Electron–phonon mass renormalisation: the cyclotron mass in a model of aluminium

Problem

A metal in its normal state at T = 0 has one isotropic parabolic band, with an assumed band mass m_b = 1 m_e, where m_e is the free-electron mass. The variable ω and the band energy ξ are energies measured from the Fermi level, and Ω is a phonon energy. The coupling is described by the dimensionless Eliashberg function

α²F(Ω) = N ∑_ν ⟨|g_ν(k,k′)|² δ(Ω − Ω_ν(k − k′))⟩.

Here N is the density of states per spin and unit cell at the Fermi level, g_ν is the matrix element of phonon branch ν normalised to one cell, and the brackets average k and k′ over the Fermi surface. The retarded Green function is G = 1/[ω − ξ − Σ(ω)], and the renormalisation function is Z(ω) = 1 − Re Σ(ω)/ω.

The premises are these:

1. In the self-energy Σ the density of states is the constant N between −D and D, with D → ∞.
2. Σ is independent of momentum and is given by one-phonon exchange with the full electron propagator and no vertex corrections (Migdal approximation).
3. α²F has a finite area and a finite range, and α²F ≤ CΩ near Ω = 0 for some constant C.
4. In a magnetic field B, Σ keeps its zero-field form and spin splitting is omitted. For the orbit with zero momentum along the field, one Landau level lies at the Fermi energy.

The cyclotron mass is defined as m_c = ħeB/E₁, where e is the elementary charge and E₁ is the quasiparticle energy of the next Landau level.

As a model of aluminium take

α²F(Ω) = A(Ω/Ω_D)² for 0 < Ω < Ω_D, and zero above,

with Ω_D = k_BΘ_D and the Debye temperature of Al, Θ_D = 428 K (compiled value, Wikipedia). The quadratic shape and the amplitude A = 0.43 are assumed, so the numerical results are those of the model. The field is B = 10 T.

(a) Derive Σ(ω) and Z(0) for a general α²F.
(b) Find the coupling constant λ of the model, the weak-field cyclotron mass, and the level spacing and cyclotron frequency that this mass gives at the field B.
(c) Find m_c from the full energy dependence of Σ, and the half-width of the level E₁.
(d) Repeat (c) for an Einstein mode with the same λ and the same area under α²F.

Answer

(a) Under premises 1 to 3,

Re Σ(ω) = −∫₀^∞ dΩ α²F(Ω) ln|(Ω + ω)/(Ω − ω)|,   (1)

Im Σ(ω) = −π ∫₀^|ω| dΩ α²F(Ω),   (2)

Z(0) = m*/m_b = 1 + λ, with λ = 2 ∫₀^∞ dΩ α²F(Ω)/Ω,   (3)

where m* is the quasiparticle mass at the Fermi surface.

(b) λ = 0.43 and m_c = m* = 1.43 m_e. The spacing is 0.810 meV and the frequency is 196 GHz.

(c) m_c = 1.43057 m_e, and the half-width is 1.23 × 10⁻⁴ meV.

(d) m_c = 1.43016 m_e, and the half-width is zero.

Solution

(a) Self-energy and mass

Let ρ(ξ,ε) = −Im G(ξ,ε)/π be the spectral function at energy ε. At T = 0, premises 1 and 2 give

Σ(ω) = ∫dΩ α²F(Ω) ∫dε ∫dξ ρ(ξ,ε) [θ(ε)/(ω − ε − Ω + i0) + θ(−ε)/(ω − ε + Ω + i0)],

with θ the unit step. The first term has an electron and a phonon in the intermediate state, the second a hole and a phonon. Because Σ does not depend on ξ, ρ is a Lorentzian in ξ of unit area, and the ξ integral equals 1.

The principal values of the two ε integrals are

∫ from 0 to D of dε/(ω − ε − Ω) = ln|Ω − ω| − ln(D + Ω − ω),

∫ from −D to 0 of dε/(ω − ε + Ω) = −ln|Ω + ω| + ln(D + Ω + ω).

In their sum the terms containing D cancel as D → ∞, which leaves equation (1). The first denominator vanishes inside its range if ω > Ω, the second if ω < −Ω. Either pole contributes −iπ, which gives equation (2).

Dividing equation (1) by ω gives

Z(ω) = 1 + ∫dΩ [α²F(Ω)/Ω] K(Ω/|ω|), with K(u) = u ln|(u + 1)/(u − 1)| ≥ 0.

For u > 1 the kernel has the series K = 2[1 + 1/(3u²) + 1/(5u⁴) + …], so it falls monotonically to 2. Split the integral at Ω = 2|ω| and let ω → 0. By premise 3 the lower part is at most C|ω| ∫₀² K du, which tends to zero because the logarithmic singularity is integrable. In the upper part K is bounded by K(2) and tends to 2, so by dominated convergence this part tends to 2∫dΩ α²F/Ω. This integral defines λ, and Z(0) = 1 + λ.

Equation (2) and premise 3 give |Im Σ| ≤ πCω²/2 at small ω. To first order in ω, therefore, Σ = −λω and

G = 1/[(1 + λ)ω − ξ].

The pole lies at ω = ξ/(1 + λ) and has the weight 1/(1 + λ). The Fermi wave number k_F is unchanged, since Σ(0) = 0, while the velocity falls from v_F = ħk_F/m_b to v* = v_F/(1 + λ). Hence m* = ħk_F/v* = (1 + λ)m_b, which completes equation (3).

(b) Weak-field cyclotron mass

For the model spectrum,

λ = 2 ∫ from 0 to Ω_D of (AΩ/Ω_D²) dΩ = A = 0.43,

Ω_D = 0.08617 meV/K × 428 K = 36.9 meV.

The bare Landau levels are spaced by

E_b = ħeB/m_b = 0.1158 meV/T × 10 T = 1.158 meV,

which corresponds to the frequency E_b/h = 280 GHz.

A momentum-independent Σ is diagonal in the Landau states, so a level of bare energy ξ moves to the energy E that solves E − Re Σ(E) = ξ. The level at ξ = 0 stays at E = 0. The next one obeys

E₁ Z(E₁) = E_b, so that m_c = m_b Z(E₁).   (4)

Since Z ≥ 1, E₁ lies between 0 and E_b and tends to zero with B. The weak-field mass is thus

m_c = (1 + λ)m_b = 1.43 m_e = 1.30 × 10⁻³⁰ kg.

With this mass the spacing at 10 T is 1.158 meV/1.43 = 0.8096 meV, and the cyclotron frequency is eB/(2πm*) = 196 GHz.

(c) Full energy dependence

Put x = ω/Ω_D > 0 and y = Ω/Ω_D. Equation (1) becomes

Re Σ = −λΩ_D J(x), with J(x) = ∫₀¹ y² ln|(y + x)/(y − x)| dy.

Integrate the terms ln|y ± x| by parts, taking (y³ ± x³)/3 as the antiderivative of y². The remaining integrands combine to 2xy/3, whose integral is x/3, and so

J(x) = (1/3)[x + ln|(1 + x)/(1 − x)| + x³ ln|(1 − x²)/x²|],

J′(x) = 1 + x² ln|(1 − x²)/x²|.

Then Z = 1 + λJ(x)/x, and for small x

Z = 1 + λ + λx²[2/9 + (2/3) ln(1/x)] + O(x⁴).   (5)

Equation (4) reads

x + λJ(x) = E_b/Ω_D = 0.03139.

The right side is below 1/√2, and J′ is positive for x < 1/√2, so there is a single root between 0 and E_b/Ω_D. Numerical solution gives x₁ = 0.02194, that is

E₁ = 0.8092 meV and m_c = 1.43057 m_e.

The ratio m_c/m_b exceeds 1 + λ by 5.73 × 10⁻⁴; the x² term of equation (5) gives 5.73 × 10⁻⁴.

For 0 < ω < Ω_D, equation (2) gives |Im Σ| = πλΩ_D x³/3, which is 1.75 × 10⁻⁴ meV at E₁. Linearising ω − Re Σ about E₁ and holding Im Σ at its value there turns the spectral function into a Lorentzian in ω of half-width

Γ = |Im Σ(E₁)|/[1 + λJ′(x₁)] = 1.75 × 10⁻⁴ meV/1.432 = 1.23 × 10⁻⁴ meV.

The ratio Γ/E₁ is 1.51 × 10⁻⁴, so the level is resolved from its neighbour at the Fermi energy.

(d) Einstein mode

For a single phonon energy Ω_E, the definition of λ in equation (3) fixes the weight of the delta function:

α²F(Ω) = (λΩ_E/2) δ(Ω − Ω_E).

Its area is λΩ_E/2, and that of the quadratic spectrum is λΩ_D/3. Equal areas require Ω_E = (2/3)Ω_D = 24.6 meV. Equation (1) gives

Re Σ(ω) = −(λΩ_E/2) ln|(Ω_E + ω)/(Ω_E − ω)|,

and for |ω| < Ω_E

Z(ω) = 1 + λ + (λ/3)(ω/Ω_E)² + O(ω⁴/Ω_E⁴).

Solving equation (4) with the full logarithm gives

E₁ = 0.8095 meV and m_c = 1.43016 m_e.

The ratio m_c/m_b exceeds 1 + λ by 1.55 × 10⁻⁴; the quadratic term gives 1.55 × 10⁻⁴. Since E₁ < Ω_E, the integral in equation (2) contains no phonon weight, and the half-width is zero.

The two spectra give the same weak-field mass, (1 + λ)m_b, because they share the moment 2∫dΩ α²F/Ω. At 10 T their cyclotron masses both lie within one part in a thousand of that value.

The field B is varied in the plot, which shows m_c from equation (4) for both spectra at fixed λ = 0.43, Ω_D = 36.9 meV and Ω_E = 24.6 meV. Both curves start from the weak-field mass (1 + λ)m_b and rise with the field. The excess grows nearly as B² for the Einstein mode and is larger for the quadratic spectrum, where it carries the additional logarithm of equation (5).

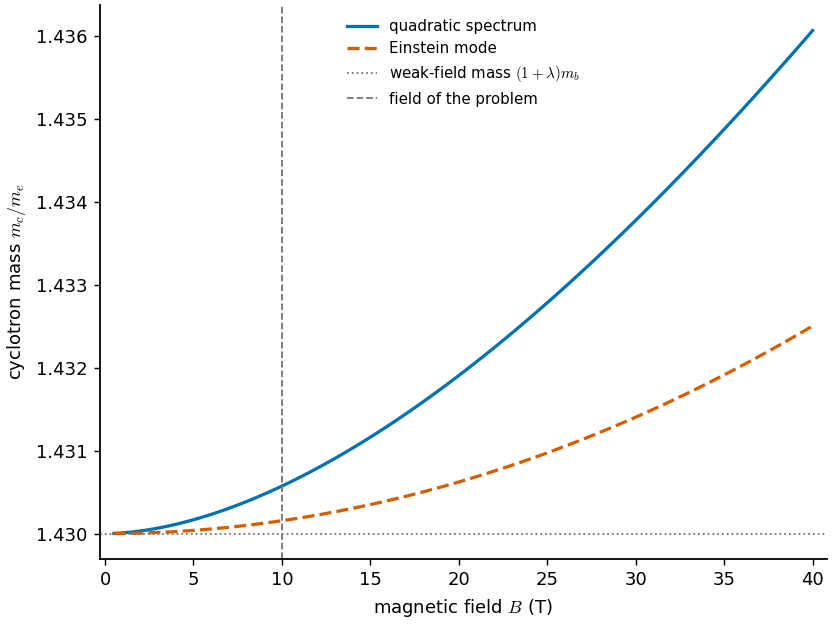

